\section*{Mean linear growth rate under a periodic temperature ripple}

\subsection*{Premises and notation}

An oxide film of thickness $X$ grows in the linear regime, with gas composition and pressure held constant. The growth rate at each instant is set by the wafer temperature at that instant:
\begin{equation}
\frac{dX}{dt}=R(T(t)),\qquad R(T)=R_\infty\,e^{-E/(kT)} .
\label{eq:arrhenius}
\end{equation}
Here $T$ is the absolute temperature, $k$ is the Boltzmann constant, and $R_\infty>0$ and $E>0$ do not depend on temperature. The temperature is
\begin{equation}
T(t)=T_0+a\cos\omega t,\qquad 0<a<T_0,\quad \omega>0 ,
\label{eq:ripple}
\end{equation}
so $a$ is the amplitude and $2a$ is the peak-to-peak swing. Three dimensionless quantities are used:
\begin{equation}
\varepsilon=\frac{E}{kT_0},\qquad \delta=\frac{a}{T_0},\qquad x=\varepsilon\delta=\frac{Ea}{kT_0^2}.
\label{eq:groups}
\end{equation}
A bar denotes the average over one period $2\pi/\omega$, and angle brackets denote the average over the phase $\theta=\omega t$ from $0$ to $2\pi$. The functions $I_0$ and $I_1$ are modified Bessel functions of the first kind, with
\begin{equation}
I_0(x)=\left\langle e^{x\cos\theta}\right\rangle,\qquad
I_1(x)=I_0'(x)=\left\langle \cos\theta\,e^{x\cos\theta}\right\rangle .
\label{eq:bessel}
\end{equation}

\subsection*{Results}

\textbf{(a) Mean rate.} The ratio $M=\bar R/R(T_0)$ is independent of $\omega$ and equals
\begin{equation}
M=\frac{1}{2\pi}\int_0^{2\pi}\exp\!\left(\frac{x\cos\theta}{1+\delta\cos\theta}\right)d\theta .
\label{eq:M}
\end{equation}

\textbf{(b) Leading fractional excess.} For fixed $\varepsilon$ and $\delta\to0$,
\begin{equation}
M-1=\frac14\left(\frac{Ea}{kT_0^2}\right)^{2}\left(1-\frac{2kT_0}{E}\right)+O(\delta^4).
\label{eq:excess}
\end{equation}

\textbf{(c) Bessel form.} For fixed $x$ and $\delta\to0$,
\begin{equation}
M=I_0(x)-\delta\left[x\,I_0(x)-I_1(x)\right]+O(\delta^2).
\label{eq:besselform}
\end{equation}

\textbf{(d) Bounds.} For every $0<\delta<1$ and $x>0$,
\begin{equation}
I_0(x)-\frac{\delta}{1-\delta}\left[x\,I_0(x)-I_1(x)\right]\le M<I_0(x).
\label{eq:bounds}
\end{equation}

\textbf{(e) Equivalent steady temperature.} The constant temperature $T_{\mathrm{eff}}$ that gives the same mean rate is
\begin{equation}
T_{\mathrm{eff}}=\frac{T_0}{1-(\ln M)/\varepsilon}
=T_0+\frac{a^2}{4T_0}\left(\frac{E}{kT_0}-2\right)+O(\delta^4),
\label{eq:teff}
\end{equation}
where the expansion is for fixed $T_0$ and $\varepsilon$.

\subsection*{Proof of (a)}

With $T=T_0(1+\delta\cos\theta)$, the exponent relative to its value at $T_0$ is
\begin{equation}
-\frac{E}{kT}+\frac{E}{kT_0}
=\varepsilon\left(1-\frac{1}{1+\delta\cos\theta}\right)
=\frac{\varepsilon\delta\cos\theta}{1+\delta\cos\theta}
=\frac{x\cos\theta}{1+\delta\cos\theta}.
\label{eq:exponent}
\end{equation}
The denominator is positive because $\delta<1$. Exponentiating gives $R(T)/R(T_0)$. In the time average, the substitution $\theta=\omega t$ turns $(\omega/2\pi)\,dt$ into $d\theta/2\pi$. This removes $\omega$ and gives \eqref{eq:M}.

\subsection*{Proof of (b)}

Put $s=\delta\cos\theta$. Since $s/(1+s)=s-s^2+O(s^3)$, the integrand of \eqref{eq:M} is
\begin{align}
\exp\!\left(\frac{\varepsilon s}{1+s}\right)
&=1+\varepsilon(s-s^2)+\frac{\varepsilon^2s^2}{2}+O(s^3)\nonumber\\
&=1+\varepsilon s+\left(\frac{\varepsilon^2}{2}-\varepsilon\right)s^2+c_3s^3+O(s^4),
\label{eq:series}
\end{align}
where $c_3$ depends on $\varepsilon$ alone. The function is smooth for $|s|\le\frac12$, so for $\delta\le\frac12$ the remainder is uniform in $\theta$ and the series may be averaged term by term. The shift $\theta\to\theta+\pi$ reverses the sign of $\cos\theta$, so $\langle\cos\theta\rangle=\langle\cos^3\theta\rangle=0$. With $\langle\cos^2\theta\rangle=\frac12$,
\begin{equation}
M-1=\delta^2\left(\frac{\varepsilon^2}{4}-\frac{\varepsilon}{2}\right)+O(\delta^4)
=\frac{x^2}{4}\left(1-\frac{2}{\varepsilon}\right)+O(\delta^4),
\end{equation}
which is \eqref{eq:excess}.

The two terms have separate origins. The term $\varepsilon^2\delta^2/4$ comes from the square of the linear part of $1/T$. The term $-\varepsilon\delta^2/2$ comes from the quadratic part of $1/T$. Both are of order $a^2$, so a linearised $1/T$ does not give the full coefficient of $a^2$. The coefficient is positive for $E>2kT_0$, zero for $E=2kT_0$ and negative for $E<2kT_0$.

\subsection*{Proof of (c) and (d)}

Separate the linear part of the exponent:
\begin{equation}
\frac{x\cos\theta}{1+\delta\cos\theta}=x\cos\theta-y,\qquad
y=\frac{\delta x\cos^2\theta}{1+\delta\cos\theta}\ge0 .
\label{eq:split}
\end{equation}
Hence $M=\langle e^{x\cos\theta}e^{-y}\rangle$. For fixed $x$, $y=\delta x\cos^2\theta+O(\delta^2)$ uniformly in $\theta$, and $e^{-y}=1-y+O(y^2)$. Therefore
\begin{equation}
M=I_0(x)-\delta x\left\langle\cos^2\theta\,e^{x\cos\theta}\right\rangle+O(\delta^2).
\label{eq:firstorder}
\end{equation}
To evaluate the remaining average, integrate by parts, using $d(e^{x\cos\theta})/d\theta=-x\sin\theta\,e^{x\cos\theta}$. The boundary terms cancel by periodicity, and
\begin{equation}
\left\langle\sin^2\theta\,e^{x\cos\theta}\right\rangle
=\frac1x\left\langle\cos\theta\,e^{x\cos\theta}\right\rangle=\frac{I_1(x)}{x}.
\end{equation}
Since $\cos^2\theta=1-\sin^2\theta$,
\begin{equation}
x\left\langle\cos^2\theta\,e^{x\cos\theta}\right\rangle=x\,I_0(x)-I_1(x).
\label{eq:cos2}
\end{equation}
Inserting this in \eqref{eq:firstorder} gives \eqref{eq:besselform}.

For the bounds, use $1-y\le e^{-y}\le1$, valid for $y\ge0$. The upper inequality is strict except where $\cos\theta=0$, so averaging gives $M<I_0(x)$. For the lower bound, $1+\delta\cos\theta\ge1-\delta$ implies $y\le\delta x\cos^2\theta/(1-\delta)$. Averaging $e^{x\cos\theta}(1-y)$ and using \eqref{eq:cos2} gives the left side of \eqref{eq:bounds}.

Results (b) and (c) agree where both expansions apply. For small $x$, $I_0(x)=1+x^2/4+O(x^4)$ and $xI_0(x)-I_1(x)=x/2+O(x^3)$. The leading terms of \eqref{eq:besselform} are then $1+x^2/4-\delta x/2$, and $\delta x/2=x^2/(2\varepsilon)$ reproduces \eqref{eq:excess}.

\subsection*{Proof of (e)}

The condition $R(T_{\mathrm{eff}})=M\,R(T_0)$ gives, after taking logarithms,
\begin{equation}
\frac{E}{kT_{\mathrm{eff}}}=\frac{E}{kT_0}-\ln M .
\end{equation}
Division by $\varepsilon$ gives the first form in \eqref{eq:teff}. Its denominator is positive: the exponent in \eqref{eq:exponent} is below $\varepsilon$ at every phase, so $\ln M<\varepsilon$. By (b), $\ln M=M-1+O(\delta^4)$, and therefore
\begin{equation}
T_{\mathrm{eff}}-T_0=\frac{T_0}{\varepsilon}(M-1)+O(\delta^4)
=\frac{a^2}{T_0}\left(\frac{\varepsilon}{4}-\frac12\right)+O(\delta^4),
\end{equation}
which is the second form.

\subsection*{Numerical illustration}

Consider a model of linear oxide growth on 4H-SiC in a furnace at a mean temperature of 1200~$^\circ$C, with a ripple amplitude of 15~K. The activation energy is an assumed parameter, $E=$ 3~eV, so the results below belong to the model.

Adding 273.15 to the Celsius reading gives $T_0=$ 1473.15~K. The dimensionless quantities are $\varepsilon=$ 23.63, $\delta=$ 1.02\,\% and $x=$ 0.241. The factor $1-2kT_0/E$ equals 0.915. The fractional excess of the mean rate over $R(T_0)$ follows from the formulas above:

\begin{center}
\begin{tabular}{ll}
Expression for $M-1$ & Value (\%)\\
\hline
Full integral \eqref{eq:M} & 1.328\\
Leading excess \eqref{eq:excess} & 1.325\\
Bessel form \eqref{eq:besselform} without remainder & 1.328\\
Upper bound $I_0(x)-1$ & 1.453\\
\end{tabular}
\end{center}

The equivalent steady temperature from the full integral lies 0.823~K above $T_0$. Over any whole number of ripple periods, the model film therefore gains 1.33\,\% more thickness than it would at constant $T_0$.

The plot below shows the four expressions for $M-1$ against the ripple amplitude $a$, with $T_0=$ 1473.15~K and $E=$ 3~eV held fixed. As the amplitude grows, the leading excess falls increasingly below the full integral, while the Bessel form stays closer to it. The upper bound lies above the full integral, by a margin that widens with $a$.

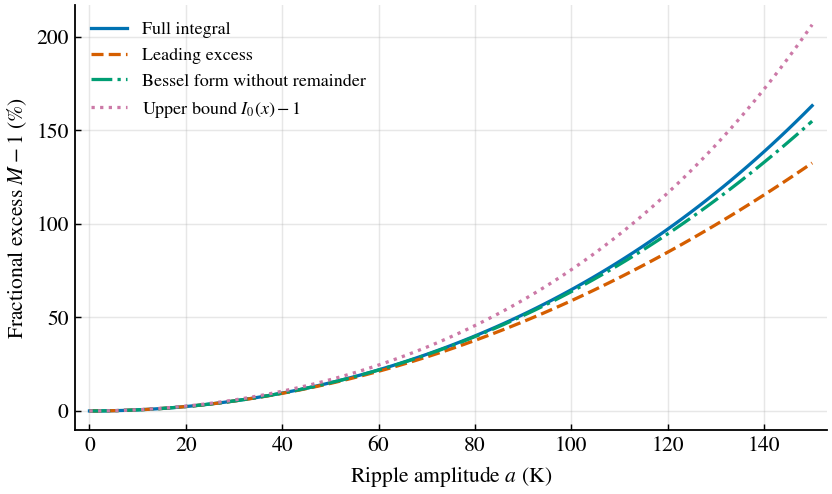

